Student: A wall driven by spin-orbit torque gets faster when I raise the current. So a large enough current should write a dot in any time I like.

Lecturer: The chiral torque that moves the wall has a largest value, and that forbids it. Let me state the premises, so that you can attack them one by one. The dot is a square magnetic film of width d with uniform saturation magnetisation Ms. It starts magnetised down. A region magnetised up has nucleated along the left edge, and a single straight wall must travel in the x direction to the right edge. The z axis is the film normal. The unit magnetisation is

m = (sin θ cos φ, sin θ sin φ, cos θ).

Student: Which energies do you keep?

Lecturer: Exchange with stiffness A, perpendicular anisotropy K, and interfacial chiral exchange D. K already contains the shape anisotropy of the film. For variation along x the energy density is

e = A |∂m/∂x|² + K sin²θ + D (m_x ∂m_z/∂x − m_z ∂m_x/∂x), with D > 0.

D has the unit of energy per area. The magnetic charges of the wall itself are neglected, so no anisotropy term depends on φ. There is no applied field and no field-like torque. Edge forces on the wall are neglected too.

Student: And the current?

Lecturer: It runs along x and supplies a damping-like torque with spin polarisation along the unit vector ŷ. I write that torque as an extra field b (m × ŷ), where b has the unit of magnetic field and is proportional to the current. The equation of motion, in SI units with γ > 0 and Gilbert damping α > 0, is

∂m/∂t = −γ m × B + α m × ∂m/∂t,
B = −(1/Ms) δE/δm + b (m × ŷ).

Here E is the integral of e over x, an energy per wall area.

Student: That is a partial differential equation. You promised me a speed.

Lecturer: First the wall shape. If φ is uniform, the chiral term becomes

D (−sin²θ cos φ θ′ − cos²θ cos φ θ′) = −D cos φ θ′, with θ′ = ∂θ/∂x.

This is a total derivative in x, so it drops out of the Euler equation for θ. What remains is A θ″ = K sin θ cos θ. A solution that goes from up on the left to down on the right is

θ = 2 arctan exp((x − q)/Δ), Δ = √(A/K).

It obeys θ′ = sin θ/Δ. Differentiating once more gives θ″ = sin θ cos θ/Δ², as required. The wall centre is q.

Student: That is a wall at rest. Yours moves.

Lecturer: Then here is the main premise: the moving wall keeps this profile, and only q(t) and the uniform angle φ(t) change. The domains stay up and down. I also extend the integrals over the wall to the whole x axis. Since dx = Δ dθ/sin θ, they are integrals over θ from 0 to π:

∫ sin θ θ′ dx = 2
∫ sin²θ dx = 2Δ
∫ θ′² dx = 2/Δ
∫ θ′ dx = π
∫ sin θ cos θ dx = Δ ∫ cos θ dθ = 0.

Student: What energy does the angle φ see?

Lecturer: Integrating −D cos φ θ′ gives −πD cos φ per wall area. Exchange and anisotropy give a constant for uniform φ. So

E(φ) = E₀ − πD cos φ.

The minimum is φ = 0. There the magnetisation at the wall centre points along x, across the wall. That is a Néel wall of fixed chirality.

Student: Now the dynamics, please, with the signs.

Lecturer: Use the unit vectors e_θ and e_φ, for which m × e_θ = e_φ and m × e_φ = −e_θ. The two components of the equation of motion are

∂θ/∂t = γ B_φ − α sin θ ∂φ/∂t
sin θ ∂φ/∂t = −γ B_θ + α ∂θ/∂t.

The spin-orbit field is b (m × ŷ) = b (cos θ sin φ e_φ − cos φ e_θ). With the energy part added,

B_φ = −(1/(Ms sin θ)) δE/δφ + b cos θ sin φ
B_θ = −(1/Ms) δE/δθ − b cos φ.

Multiply the first component equation by sin θ and integrate over x. On the left, ∂θ/∂t = −(dq/dt) θ′, which gives −2 dq/dt. On the right there are three terms.

Energy: a uniform turn of φ changes E at the rate ∫ δE/δφ dx = dE/dφ = πD sin φ, since the end terms vanish where sin θ = 0. The contribution is −(γ/Ms) πD sin φ.

Spin-orbit torque: γ b sin φ ∫ sin θ cos θ dx = 0.

Damping: −2αΔ dφ/dt.

Dividing by −2 gives

dq/dt = v_D sin φ + αΔ dφ/dt, with v_D = πγD/(2Ms). (1)

Student: Wait. The current has vanished from the equation for the speed?

Lecturer: Yes. Its term cancels between the two halves of the wall, because cos θ has opposite signs there. The current acts on q through the angle φ, and the second component equation says how. Multiply it by θ′ and integrate. The energy term is (γ/Ms) ∫ (δE/δθ) θ′ dx = −(γ/Ms) dE/dq = 0, since E does not depend on q. The other integrals give

2 dφ/dt = πγb cos φ − (2α/Δ) dq/dt,

or

dφ/dt + (α/Δ) dq/dt = u cos φ, with u = πγb/2. (2)

Student: So the torque turns the wall away from the Néel angle, and the chiral energy resists.

Lecturer: And that resisting torque moves the wall. Take constant b > 0 and a steady state, dφ/dt = 0. Then (1) gives sin φ = v/v_D and (2) gives cos φ = αv/(Δu). Square and add:

v = v_D/√(1 + (b_D/b)²), b_D = αD/(MsΔ). (3)

The field b_D follows from αv_D/(Δu) = αD/(MsΔb). At b = b_D the speed is v_D/√2. For b → ∞ it tends to v_D from below. The angle then tends to π/2, where the wall is a Bloch wall and the chiral torque πD sin φ has its largest value.

Student: Good, then the crossing time can't be less than d/v_D. Done.

Lecturer: For a wall that enters with its steady angle, yes: it needs d/v, and v < v_D. But your wall starts at rest with φ = 0. Look at (1) again.

Student: There is the term αΔ dφ/dt. While the angle is turning, the wall gets an extra push. Could a clever pulse use that term again and again?

Lecturer: Let us see how far φ can go. Insert (1) into (2):

(1 + α²) dφ/dt = u cos φ − w sin φ, w = αv_D/Δ. (4)

At φ = π/2 the right side is −w, whatever the current does at that moment. To cross π/2 from below, φ would need dφ/dt ≥ 0 there. So it can't cross. At φ = −π/2 the right side is +w, and φ can't leave downwards either. A wall that starts at φ = 0 therefore stays between −π/2 and π/2 for any finite pulse b(t).

Student: Then I integrate (1) over the crossing time T.

Lecturer: Do it.

Student: The left side gives d. The right side gives v_D ∫ sin φ dt + αΔ φ(T). The first part is at most v_D T, and the second is less than αΔ π/2. So

d < v_D T + (π/2) αΔ,

T > (d − (π/2) αΔ)/v_D = 2Ms (d − (π/2) αΔ)/(πγD). (5)

Lecturer: That is the speed limit on writing. The push from the turning angle adds up to the net change of angle, so going back and forth gains nothing.

Student: I object to the starting angle. The nucleus forms while the current is on, so the wall may begin with some φ₀ other than zero.

Lecturer: Then φ(T) in your integral becomes φ(T) − φ₀, and for φ₀ between −π/2 and π/2

T > (d − αΔ (π/2 − φ₀))/v_D.

The lowest bound in this range belongs to φ₀ = −π/2, and it is (d − παΔ)/v_D. In each case T counts from the moment the wall is at the left edge. The time for nucleation comes on top.

Student: Is (5) a real limit, or a loose estimate? Perhaps a better argument gives d/v_D after all.

Lecturer: We can solve (4) for a constant b > 0 and find out. Define the steady angle by tan φ* = u/w = b/b_D, and set

τ = (1 + α²)/√(u² + w²), ψ = φ* − φ.

Then u cos φ − w sin φ = √(u² + w²) sin ψ, and (4) reads dψ/dt = −(sin ψ)/τ. Since the derivative of ln tan(ψ/2) with respect to ψ is 1/sin ψ, the solution with φ(0) = 0 is

tan(ψ/2) = k exp(−t/τ), k = tan(φ*/2). (6)

Student: For the distance I need the integral of sin φ.

Lecturer: Write sin φ = sin φ* cos ψ − cos φ* sin ψ. The second piece is easy: sin ψ = τ dφ/dt, so its integral from 0 to t is τ φ(t). For the first, let s = tan(ψ/2). Then

cos ψ − 1 = −2s²/(1 + s²) = τ d/dt ln(1 + s²),

because ds/dt = −s/τ. Integrating,

∫ cos ψ dt = t + τ ln[(1 + k² exp(−2t/τ))/(1 + k²)].

Put both pieces into the integral of (1), with q(0) = 0:

q(t) = v_D sin φ* {t + τ ln[(1 + k² exp(−2t/τ))/(1 + k²)]} − v_D τ cos φ* φ(t) + αΔ φ(t). (7)

Student: And at very large b?

Lecturer: Then τ → 0, φ* → π/2 and, at any fixed t > 0, φ(t) → π/2. Equation (7) becomes

q(t) → v_D t + (π/2) αΔ.

Setting q = d gives exactly the right side of (5), provided d > (π/2) αΔ. So no larger lower bound follows from equations (1) and (2).

Student: But at very large b, would your domains still point up and down?

Lecturer: That is a premise of the model, and the limit b → ∞ is a statement about equations (1) and (2) under that premise. It shows that the bound can't be improved within them. It does not promise that a film can be driven that hard.

Student: Then give me a dot I could draw on the board.

Lecturer: Take a model of a Pt/Co/Ni dot, with the magnetic layers treated as one uniform film. The given data are d = 150 nm and D = 0.5 mJ/m². The other parameters are assumed:

Ms = 7 × 10⁵ A/m
A = 1.5 × 10⁻¹¹ J/m
K = 6 × 10⁵ J/m³
α = 0.1
g = 2, which gives γ = gμ_B/ħ
b = 0.1 T for the spin-orbit field.

The wall parameter is Δ = √(A/K) = 5 nm. The limiting speed is

v_D = πγD/(2Ms) = 197 m/s.

Student: So d/v_D is 0.7601 ns.

Lecturer: And the start from rest lowers the bound slightly. The length (π/2) αΔ is 0.785 nm, so (5) gives

T > 0.7561 ns.

Student: What does the assumed current achieve?

Lecturer: The field scale in (3) is b_D = 14.3 mT, and the steady speed is 195.4 m/s. Solving q(T) = d with (7) gives a crossing time of 0.7919 ns.

Student: Then I double the current.

Lecturer: With b doubled, the same equation gives 0.7716 ns. You have paid twice the current and you are still above the bound of 0.7561 ns. In equation (5), a narrower dot, a larger D or a smaller Ms lowers the bound, with the other parameters held fixed.

The crossing time falls steeply while b is small, then flattens out and stays above the horizontal line, which is the bound (5). The curve solves q(T) = d with (7) for a constant b and a start at φ = 0, with d = 150 nm, D = 0.5 mJ/m² and the other parameters of our dot held fixed.

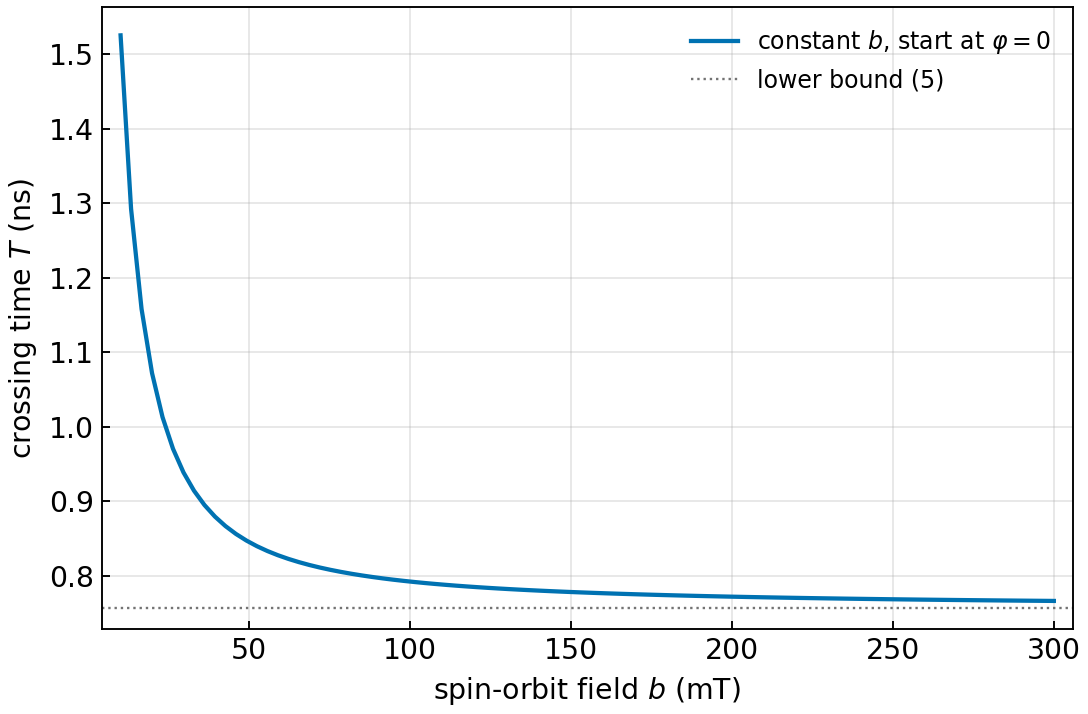

